\section*{Equal lines and spaces: a four-node model of the comb}

An infinite row of flat metal lines lies in the plane $y=0$ with pitch $p$. Each line has width $fp$, zero thickness and infinite length, and the lines are held alternately at $+V/2$ and $-V/2$. A uniform dielectric of permittivity $\varepsilon=\varepsilon_r\varepsilon_0$ fills all space. The capacitance per length of one gap, $C$, is defined by giving each gap half the charge of an adjoining line. A positive line then carries the charge per length $2CV$.

The numerical example is a model test comb with pitch 100 nm, equal lines and spaces, and an assumed relative permittivity of 3.

\subsection*{Step 1. Cut out one cell}

Put the centre of a positive line at $x=0$. The cell $0<x<p/2$, $y>0$ has four boundary pieces, in this order:
\begin{itemize}
\item the half line, $0<x<fp/2$, an equipotential called $A$;
\item the half gap, $fp/2<x<p/2$, which no flux crosses, because the upper and lower halves are mirror images;
\item the mid-gap plane, $x=p/2$, at potential zero by antisymmetry, called $B$;
\item the mid-line plane, $x=0$, which no flux crosses by mirror symmetry.
\end{itemize}

\textbf{Stop and predict.} The cell has voltage $V/2$ between $A$ and $B$. How is its capacitance related to $C$?

Let the upper face of the half line carry the charge $q$. The lower face carries the same charge, so the gap has $C=2q/V$. The cell has $q/(V/2)$, which is the same value. Solving one cell therefore gives $C$ directly.

\subsection*{Step 2. Replace the cell by five capacitors}

Keep $A$ and $B$ as terminals and add two floating nodes, 1 and 2. Node 1 lies on the half-gap side and node 2 on the mid-line side. Five bonds carry these capacitances per length:
\begin{equation}
c_{A1}=t\varepsilon,\quad c_{A2}=\beta\varepsilon,\quad c_{1B}=\varepsilon/\beta,\quad c_{2B}=c_{12}=\varepsilon .
\end{equation}
Both $t$ and $\beta$ are positive. The bond $A1$ sits beside the line edge, and $t$ will represent a change of line width. The number $\beta$ leaves the division of the field inside the cell open.

Set the potential of $A$ to 1 and that of $B$ to 0. Zero net charge on the floating nodes requires
\begin{equation}
\left(t+1+\frac1\beta\right)v_1-v_2=t,\qquad
(\beta+2)v_2-v_1=\beta .
\end{equation}
With $D=t\beta+2t+\beta+2+2/\beta$, the solution is
\begin{equation}
v_1=\frac{t(\beta+2)+\beta}{D},\qquad
v_2=\frac{(1+\beta)(1+t)}{D}.
\end{equation}
The charge arriving at $B$ is $\varepsilon(v_1/\beta+v_2)$. Since the voltage is 1, this is the capacitance:
\begin{equation}
\frac{C_{\rm net}}{\varepsilon}=
\frac{t(b+2)+b}{tb+b+2},\qquad b=\beta^2+2\beta .
\end{equation}

\textbf{Stop and predict.} Replace $t$ by $1/t$. What happens to the capacitance?

Multiply numerator and denominator by $t$. The two expressions change places, so
\begin{equation}
C_{\rm net}(t)\,C_{\rm net}(1/t)=\varepsilon^2 .
\end{equation}
At $t=1$ the capacitance is $\varepsilon$ for every positive $\beta$. The potentials at that point are $v_1=v_2=\beta/(1+\beta)$. For an assumed $\beta$ of 0.5, both floating nodes sit at 0.333 of the terminal voltage. A different $\beta$ moves the potentials and leaves the capacitance unchanged.

\subsection*{Step 3. See why equal widths mean $t=1$}

Exchange the roles of the boundary pieces: equipotentials become flux-free, and flux-free pieces become equipotentials. Then reflect the cell by $x\to p/2-x$. The result is again a comb cell, now with line fraction $1-f$.

The network has a matching exchange. If a bond has voltage drop $u$ and charge $q$, give the bond that crosses it the values
\begin{equation}
u^*=q/\varepsilon,\qquad q^*=\varepsilon u .
\end{equation}
Charge balance at a node becomes a closed voltage sum around a loop, and a closed voltage sum becomes charge balance. Each capacitance $c$ turns into $q^*/u^*=\varepsilon^2/c$. The same exchange at the terminals turns $C_{\rm net}$ into $\varepsilon^2/C_{\rm net}$.

\textbf{Stop and predict.} Which bonds change places?

The new terminals are the regions outside the network on the half-gap side and on the mid-line side. The new floating nodes are the loops $A12$ and $12B$. Reflection renames these four objects $A$, $B$, 1 and 2, in that order. The crossed bonds $A1$, $2B$ and $12$ return to their own places, while $A2$ and $1B$ exchange. The new values are
\begin{equation}
c_{A1}=\varepsilon/t,\quad c_{A2}=\beta\varepsilon,\quad c_{1B}=\varepsilon/\beta,\quad c_{2B}=c_{12}=\varepsilon .
\end{equation}
This is the original network with $t$ replaced by $1/t$. The model therefore represents the exchange $f\to1-f$ by $t\to1/t$. At $f=1/2$ the comb cell returns to itself, which requires $t=1/t$. The positive solution is $t=1$, and the network gives $C_{\rm net}=\varepsilon$.

\subsection*{Step 4. Solve the continuous comb}

The network fixes the balanced value, but it does not supply $t$ as a function of $f$. The field of the comb supplies the missing dependence. Define
\begin{equation}
\alpha=\frac{\pi f}{2},\qquad k=\cos\alpha,\qquad k'=\sqrt{1-k^2}=\sin\alpha ,
\end{equation}
and use the complete elliptic integral with modulus $k$,
\begin{equation}
K(k)=\int_0^{\pi/2}\frac{d\tau}{\sqrt{1-k^2\sin^2\tau}} .
\end{equation}
For $z=x+iy$ in the upper half plane, take
\begin{equation}
E_x-iE_y=\frac{E_0}{\sqrt{\sin^2(\pi z/p)-\sin^2\alpha}},
\end{equation}
with the root positive in the gap between $x=0$ and $x=p$. The zeros under the root are the line edges on the real axis, so the function is analytic above the plane. It is real in the gaps, which gives $E_y=0$ there. It is imaginary on the lines, which gives $E_x=0$ there. Passing above one line from gap to gap reverses its sign, so the potentials alternate. It also decays as $e^{-\pi y/p}$ far from the plane. The lower half follows by reflection. These conditions, with finite energy per period, determine the field up to the scale $E_0$.

\textbf{Stop and predict.} Which two integrals of this field are needed for $C$?

One is the gap voltage. With $\theta=\pi x/p$ it is
\begin{equation}
V=\frac{2pE_0}{\pi}\int_\alpha^{\pi/2}
\frac{d\theta}{\sqrt{\sin^2\theta-\sin^2\alpha}}
=\frac{2pE_0}{\pi}K(k).
\end{equation}
The substitution is $\cos\theta=k\sin\tau$. The other integral is the charge of half a line, counting both faces:
\begin{equation}
Q=\frac{2\varepsilon pE_0}{\pi}\int_0^\alpha
\frac{d\theta}{\sqrt{\sin^2\alpha-\sin^2\theta}}
=\frac{2\varepsilon pE_0}{\pi}K(k').
\end{equation}
Here the substitution is $\sin\theta=k'\sin\tau$. Division gives the general statement
\begin{equation}
C=\frac{Q}{V}=\varepsilon\,\frac{K(k')}{K(k)},\qquad k=\cos\frac{\pi f}{2}.
\end{equation}

A second route checks the voltage from the charge alone. Thin wires with alternating charges $\pm\lambda$ at spacing $p$ produce the potential $-(\lambda/2\pi\varepsilon)\ln|\tan(\pi x/2p)|$ in their plane. Summing this over the charge found above must give $V/2$ at the line centre, which requires
\begin{equation}
-\frac{2}{\pi}\int_0^\alpha
\frac{\ln\tan(\theta/2)}{\sqrt{\sin^2\alpha-\sin^2\theta}}\,d\theta=K(k).
\end{equation}
At $f={}$0.6 the left side evaluates to 1.7415 and the right side to 1.7415.

\subsection*{Step 5. Compare the two models}

Replacing $f$ by $1-f$ exchanges $k$ and $k'$. The comb therefore obeys
\begin{equation}
C(f)\,C(1-f)=\varepsilon^2,
\end{equation}
which is the relation found for the network. At $f=1/2$ both moduli equal $1/\sqrt2$, the two elliptic integrals are equal, and $C=\varepsilon$.

The capacitance of a gap rises steadily as the lines widen, and it passes through $\varepsilon$ exactly where line and space are equal. The curve is the continuous comb's ratio $C/\varepsilon=K(k')/K(k)$ plotted against the line fraction $f$; neither the pitch nor the permittivity enters it.

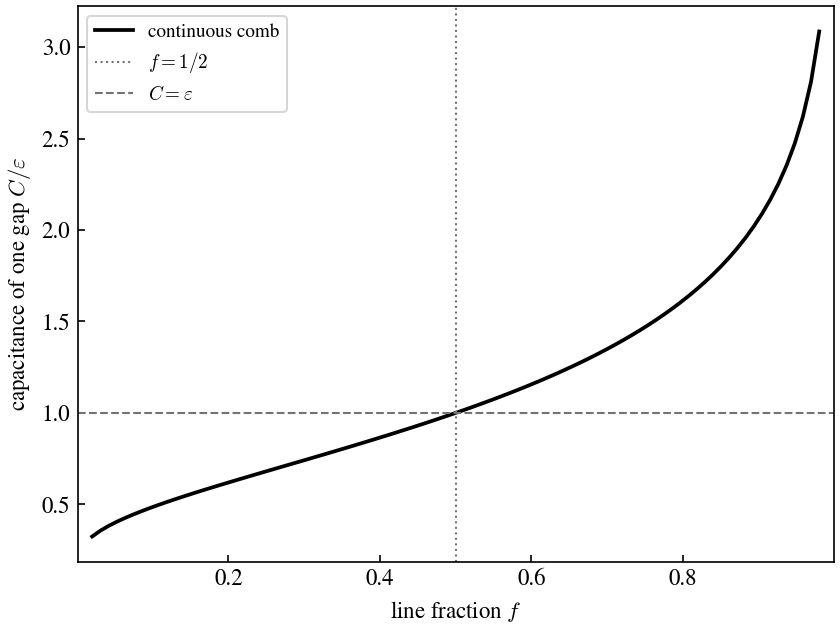

\textbf{Stop and predict.} Choose $t$ so that the network matches the comb at $f={}$0.6. Must $t$ be fitted again at $f={}$0.4?

Write $r=K(k')/K(k)$. Setting $C_{\rm net}/\varepsilon=r$ gives
\begin{equation}
t=\frac{r(b+2)-b}{b+2-rb}.
\end{equation}
The fit at the larger line fraction gives $t={}$1.39. The reciprocal value then matches the smaller fraction without another fit, because both models obey the same product rule. The table uses the assumed $\beta$ and relative permittivity stated above.

\begin{center}
\begin{tabular}{cccc}
$f$ & $t$ & $C/\varepsilon$, both models & $C$ (pF/m)\\
\hline
0.4 & 0.720 & 0.8650 & 23.0\\
0.5 & 1 & 1.000 & 26.6\\
0.6 & 1.39 & 1.156 & 30.7
\end{tabular}
\end{center}

For the balanced comb, the line width and the gap are both 50 nm. Each gap has 26.6 pF/m, and the capacitance per length of one line to its two neighbours is 53.1 pF/m.

\textbf{Stop and predict.} Double the pitch while keeping $f=1/2$. Does the capacitance of a gap fall?

It stays at $\varepsilon$, since $p$ cancels between $Q$ and $V$. The capacitance per area of the comb does fall. Each pitch contains one gap, so this quantity is
\begin{equation}
\frac{C}{p}=\frac{\varepsilon}{p}.
\end{equation}
It is 0.266 fF/$\mu$m$^2$ at the original pitch and 0.133 fF/$\mu$m$^2$ at twice that pitch.